# How large a current can an emitter turn-off thyristor commutate at unity gain?

> I am trying to understand hard turn-off of a gate-commutated thyristor (IGCT), where the whole anode current has to leave through the gate before the anode voltage rises. What is the largest current for which this works?
>
> My circuit is an emitter turn-off thyristor. A bank of silicon MOSFETs, $Q_E$, is in series with the cathode, and a second bank, $Q_G$, joins the gate to the common source terminal. There is no negative gate supply. What takes its place in the formula?

## Answer

The voltage at which the opened series MOSFETs clamp takes the place of the supply. The four problems below build the condition for an IGCT and then apply it to your circuit.

**Conventions.** The anode current is $i_A$, the cathode current out of the device is $i_K$, and the gate current $i_G$ is positive when it leaves the device, so $i_A=i_K+i_G$. Junction J3 lies between p-base and cathode, and J2 between n-base and p-base. Gate current starts from zero at $t=0$. The anode voltage starts to rise at $t_d$ (the desaturation time), when J2 becomes reverse-biased. I treat $t_d$ as a given constant, independent of current and drive.

### Problem 1: the gate current ramp

A gate unit pulls the gate towards $-V_S$ relative to the cathode, through inductance $L_G$ and resistance $R$. While $i_K>0$, J3 stays forward-biased at a constant voltage $V_J$. Find $i_G(t)$.

**Solution.** The gate contact is at $+V_J$ and the source at $-V_S$. The difference drives current out of the gate:

$$L_G\frac{di_G}{dt}+R\,i_G=V_G,\qquad V_G=V_S+V_J .$$

The junction voltage therefore adds to the supply voltage. With $i_G(0)=0$,

$$i_G(t)=\frac{V_G}{R}\left(1-e^{-Rt/L_G}\right).$$

This holds until $i_K$ reaches zero.

### Problem 2: the unity-gain condition

An inductive load keeps $i_A=I_A$ constant up to $t_d$. Find the largest $I_A$ that can be moved to the gate by $t_d$, its limit for small $R$, and the largest permitted inductance.

**Solution.** The turn-off gain is $I_A/i_G$. It equals one when $i_G=I_A$, that is, when $i_K=0$. Setting $i_G(t_c)=I_A$ gives the commutation time

$$t_c=-\frac{L_G}{R}\ln\left(1-\frac{R I_A}{V_G}\right),\qquad RI_A<V_G .$$

Since the ramp rises with time, $t_c\le t_d$ is equivalent to

$$\boxed{I_A\le I_{\max}=\frac{V_G}{R}\left(1-e^{-Rt_d/L_G}\right)}$$

For $x>0$, $1-e^{-x}$ is smaller than both $x$ and 1. Hence $I_{\max}$ lies below both $V_Gt_d/L_G$ and $V_G/R$. As $R\to0$ at fixed $L_G$ and $t_d$,

$$I_{\max}\to\frac{V_G t_d}{L_G}.$$

$I_{\max}$ falls as $L_G$ grows, so solving $I_{\max}=I_A$ for the inductance gives its upper bound:

$$L_{\max}=\frac{R\,t_d}{-\ln(1-RI_A/V_G)} .$$

### Problem 3: why the cathode current must be gone by then

After $t_d$, consider an interval in which J2 is reverse-biased at constant voltage, so that its depletion edges are fixed. Let $Q$ be the magnitude of the excess electron charge in the n-base, $\tau$ its lifetime and $\tau_t$ the hole transit time. Let $\alpha_n$ be the constant current gain of the npn part, which responds instantly, and $I_0$ the constant leakage of J2. Compare $i_K>0$ with $i_K=0$.

**Solution.** J2 carries collected holes, electrons from the cathode and leakage:

$$i_A=\frac{Q}{\tau_t}+\alpha_n i_K+I_0 .$$

The last two terms supply electrons to the n-base, where recombination removes them:

$$\frac{dQ}{dt}=\alpha_n i_K+I_0-\frac{Q}{\tau}.$$

In the steady state the pnp emitter current is $Q/\tau_t+Q/\tau$, and the fraction $\alpha_p=\tau/(\tau+\tau_t)$ of it is collected.

*Cathode still conducting.* Substituting $i_A=i_K+i_G$ in the first equation gives

$$i_K=\frac{Q/\tau_t+I_0-i_G}{1-\alpha_n}.$$

In the charge equation, the coefficient of $Q$ then becomes

$$g=\frac{\alpha_n+\alpha_p-1}{(1-\alpha_n)(1-\alpha_p)\,\tau}.$$

For gains below one, $g>0$ when $\alpha_n+\alpha_p>1$: a small excess of charge then grows, which is regeneration. A constant gate current changes the terms without $Q$, but it leaves $g$ unchanged as long as $i_K>0$.

*Cathode current zero.* The npn part delivers no electrons, and the n-base has no terminal of its own. What remains is a pnp transistor with an open base. Let $t'$ be the time from the start of the interval and $I_1$ the anode current at that moment. Then

$$i_A(t')=I_f+(I_1-I_f)e^{-t'/\tau},\qquad I_f=\frac{I_0}{1-\alpha_p}.$$

The gain $\alpha_n$ has dropped out, and the current relaxes to the open-base leakage $I_f$.

The cathode also stays off after commutation while $i_G\le I_A$ and the gate current is not rising. The gate path then drops at most $RI_A$, whereas cathode conduction needs the larger voltage $V_G$.

### Problem 4: the emitter turn-off thyristor

At $t=0$, $Q_G$ closes and $Q_E$ opens. The voltage across $Q_E$ jumps to a clamp value $V_{cl}$ and stays there while $i_K>0$. The cathode branch has inductance $L_E$ and the gate branch $L_g$. Can the circuit commutate a given 3000 A, and how much energy does $Q_E$ absorb?

All parameters in this table are assumed values of a model circuit:

| Quantity | Assumed value |
|---|---|
| Clamp voltage $V_{cl}$ of $Q_E$ | 40 V |
| Junction voltage $V_J$ | 0.8 V |
| Cathode-branch inductance $L_E$ | 5 nH |
| Gate-branch inductance $L_g$ | 7 nH |
| On-resistance $R_{on}$ of each MOSFET in $Q_G$ | 5 mΩ |
| Number $N_G$ of parallel MOSFETs in $Q_G$ | 20 |
| Remaining gate-branch resistance $R_w$ | 0.75 mΩ |
| Number $N_E$ of parallel MOSFETs in $Q_E$ | 40 |
| Desaturation time $t_d$ | 1000 ns |

**Solution.** Both paths from the p-base to the common source terminal have the same voltage:

$$V_J+V_{cl}+L_E\frac{di_K}{dt}=L_g\frac{di_G}{dt}+R\,i_G .$$

Because $I_A$ is constant, $di_K/dt=-di_G/dt$. This reproduces the equation of Problem 1 with

$$V_G=V_{cl}+V_J,\qquad L_G=L_E+L_g,\qquad R=R_w+\frac{R_{on}}{N_G}.$$

So the clamp voltage replaces the supply $V_S$, and the inductance of the series MOSFET branch counts in full. For the model, $V_G$ is 40.8 V, $L_G$ is 12.0 nH and $R$ is 1.00 mΩ.

The unity-gain limit is

$$I_{\max}=\frac{V_{cl}+V_J}{R}\left(1-e^{-Rt_d/(L_E+L_g)}\right),$$

which gives **3260 A**. The zero-resistance formula $V_Gt_d/L_G$ gives 3400 A. The required 3000 A lies below $I_{\max}$, and commutation takes 916 ns, less than $t_d$. At this current the loop inductance may be at most 13.1 nH.

For comparison, drive a loop with the same $R$, $L_G$ and $t_d$ from an assumed gate supply of 20 V. Then $V_G=V_S+V_J$, and the limit is 1660 A, too little for this turn-off.

The unity-gain condition $I_A\le I_{\max}$ is plotted here against the loop inductance $L_G$ for both drives, with $R$ fixed at 1.00 mΩ and $t_d$ at 1000 ns. A circuit can commutate the required current where its curve lies above the horizontal line. With the clamp this holds up to 13.1 nH, just above the model's inductance, whereas with the gate supply it holds only up to 6.42 nH.

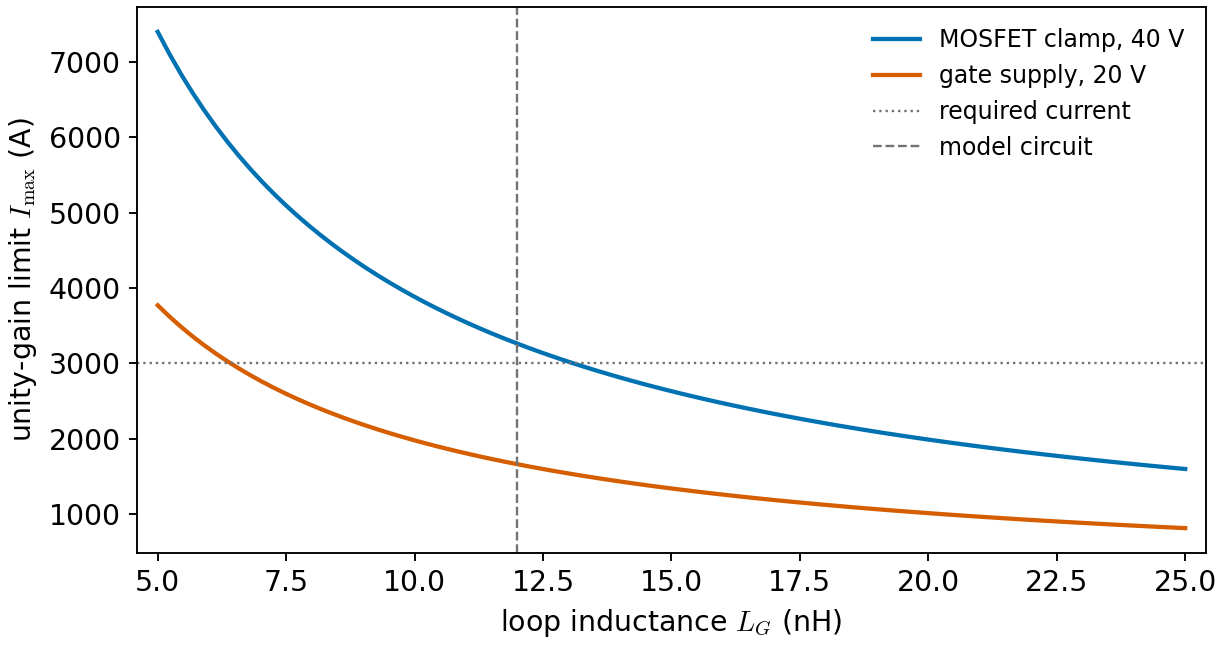

While it clamps, $Q_E$ absorbs

$$E=V_{cl}\int_0^{t_c}(I_A-i_G)\,dt .$$

Integrating the loop equation from 0 to $t_c$ gives $R\int_0^{t_c} i_G\,dt=V_Gt_c-L_GI_A$, and therefore

$$E=V_{cl}\left[I_At_c-\frac{V_Gt_c-L_GI_A}{R}\right].$$

This is 54.3 mJ per turn-off, or 1.36 mJ in each MOSFET of $Q_E$ if they share it equally.

The model circuit therefore meets the unity-gain condition at 3000 A. With the cathode current at zero before $t_d$, the thyristor enters the voltage rise as the open-base pnp transistor of Problem 3.